# Top-down emission from burden growth: one-box model for C₄F₈

**Conventions**

- $B$: global burden (mass). $E$: emission rate (mass per year). $t$: time in years.
- $T$: constant total lifetime, defined by total loss rate $=B/T$. Parallel first-order sinks add as $1/T=\sum_i 1/T_i$.
- Emission growth rate $g>0$; shorthand $k=g+1/T$.

## General statement

Mass balance of one well-mixed box:

$$\frac{dB}{dt}=E-\frac{B}{T}\quad\Rightarrow\quad E=\frac{dB}{dt}+\frac{B}{T}.$$

Multiply by $e^{t/T}$ and integrate from 0 to $t$:

$$B(t)=B(0)\,e^{-t/T}+\int_0^t E(s)\,e^{-(t-s)/T}\,ds .$$

With the burden's own growth rate $\gamma=(dB/dt)/B$, any emission history with $B>0$ obeys

$$E=B\left(\gamma+\frac1T\right).$$

## Smallest model: one box, one exponential

Take $E(t)=E_0e^{gt}$ and $B(0)=B_0$. The integral gives

$$B(t)=\frac{E(t)}{k}+\left(B_0-\frac{E_0}{k}\right)e^{-t/T}.$$

Divide by $E(t)/k$:

$$\frac{kB}{E}=1+\left(\frac{kB_0}{E_0}-1\right)e^{-kt}.$$

- Start with $B_0=E_0/k$: $B=E/(g+1/T)$ holds at every $t\ge 0$.
- Any other start: the same ratio is reached for $kt\to\infty$. This is the meaning of "a long period".

## Approach from an empty atmosphere

For $B_0=0$ and $t>0$:

$$f\equiv\frac{kB}{E}=1-e^{-kt},\qquad \gamma=g+\frac{k}{e^{kt}-1}.$$

The burden grows faster than the emission, $\gamma>g$. Using $g$ in place of $\gamma$ returns $kB=fE$, which is too low by the fraction $e^{-kt}$. Using $\gamma$ returns $E$.

Model numbers: assumed $g=$ 0.05 per year and assumed $T=$ 3000 years.

| $t$ (years) | $f=kB/E$ | $\gamma$ (per year) |
|---|---|---|
| 20 | 0.635 | 0.0790 |
| 50 | 0.919 | 0.0544 |
| 100 | 0.993 | 0.0503 |

The general statement and the model agree at all times once $\gamma$ is used. In the model, burden and emission share the growth rate $g$ in the long-time limit.

## Emission from a mole fraction

Premises: long-time solution, so $\gamma=g$; same $g$ and $T$ as above.

- Made-up reading of the C₄F₈ mole fraction: 2 × 10⁻¹².
- Assumed number of air molecules in the model atmosphere: 1.1 × 10⁴⁴.
- Molecular mass: 200.03 amu.

Burden = mole fraction × number of air molecules × molecular mass:

$$B=x\,N_\text{air}\,m .$$

Results:

- $B=$ 7.31 × 10⁷ kg
- growth term $gB=$ 3.65 × 10⁶ kg/yr
- loss term $B/T=$ 2.44 × 10⁴ kg/yr
- emission $E=$ 3.68 × 10⁶ kg/yr

Dropping the loss term lowers the inferred emission by the fraction

$$\frac{1/T}{g+1/T}=\frac{1}{1+gT},$$

here 0.662 %. These are results of the model, since $g$, $T$ and $N_\text{air}$ are assumed.

## What the burden says about the lifetime

**Burden record alone.** For a growing burden, each $T>0$ gives a positive emission $E=dB/dt+B/T$ that reproduces the record. The burden record alone therefore does not fix the lifetime.

**Burden plus independent emission.** At fixed $E$ and $g$,

$$\frac{\partial\ln B}{\partial\ln T}=\frac{1}{1+gT}.$$

For $gT\gg1$ this sensitivity tends to zero. Here $gT=$ 150; replacing $T$ by an infinite lifetime raises $B$ by the fraction $1/(gT)$, or 0.667 %.

**Error bounds.** Let the independent emission be $(1\pm r)E$, with $B$ and $g$ free of error. The inferred lifetime $T'$ follows from

$$\frac1{T'}=(1\pm r)k-g=\frac{1\pm r(1+gT)}{T}.$$

- Upper sign: $T'_\text{low}=T/[1+r(1+gT)]$.
- Lower sign: a finite upper bound exists if and only if $r<1/(1+gT)$.
- For $gT\to\infty$ at fixed $g$ and $r$: $T'_\text{low}\to1/(rg)$.

With an assumed $r=$ 0.02, the lower bound is 746 years. The condition for an upper bound fails, so an infinite lifetime also fits.

Lifetime $T'$ is varied at fixed $B$ and $g=$ 0.05 per year, and the curve shows the emission $B(g+1/T')$ that it requires, relative to $E$ for $T=$ 3000 years. With $r=$ 0.02, the curve crosses the upper error limit $1+r$ at $T'_\text{low}$, then flattens out above the lower limit $1-r$ without reaching it.

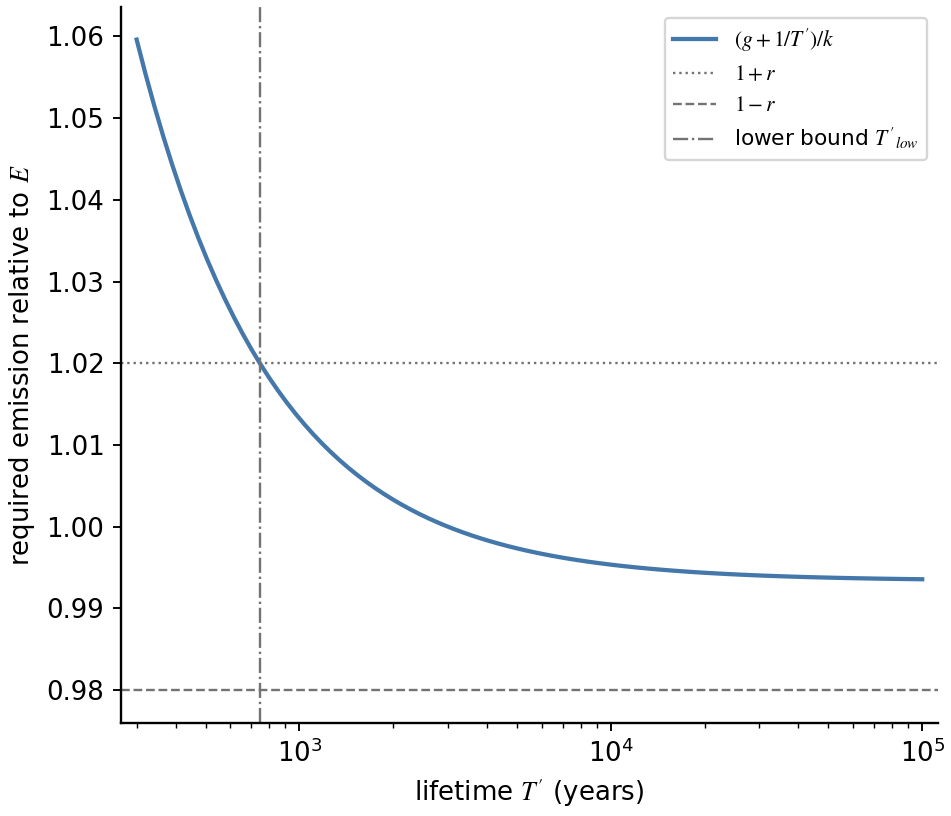

**Conclusion.** For $gT\gg1$, burden and emission leave a lower bound on $T$. They give an upper bound when the relative emission error is below $1/(1+gT)$. The same small factor makes the top-down emission insensitive to $T$.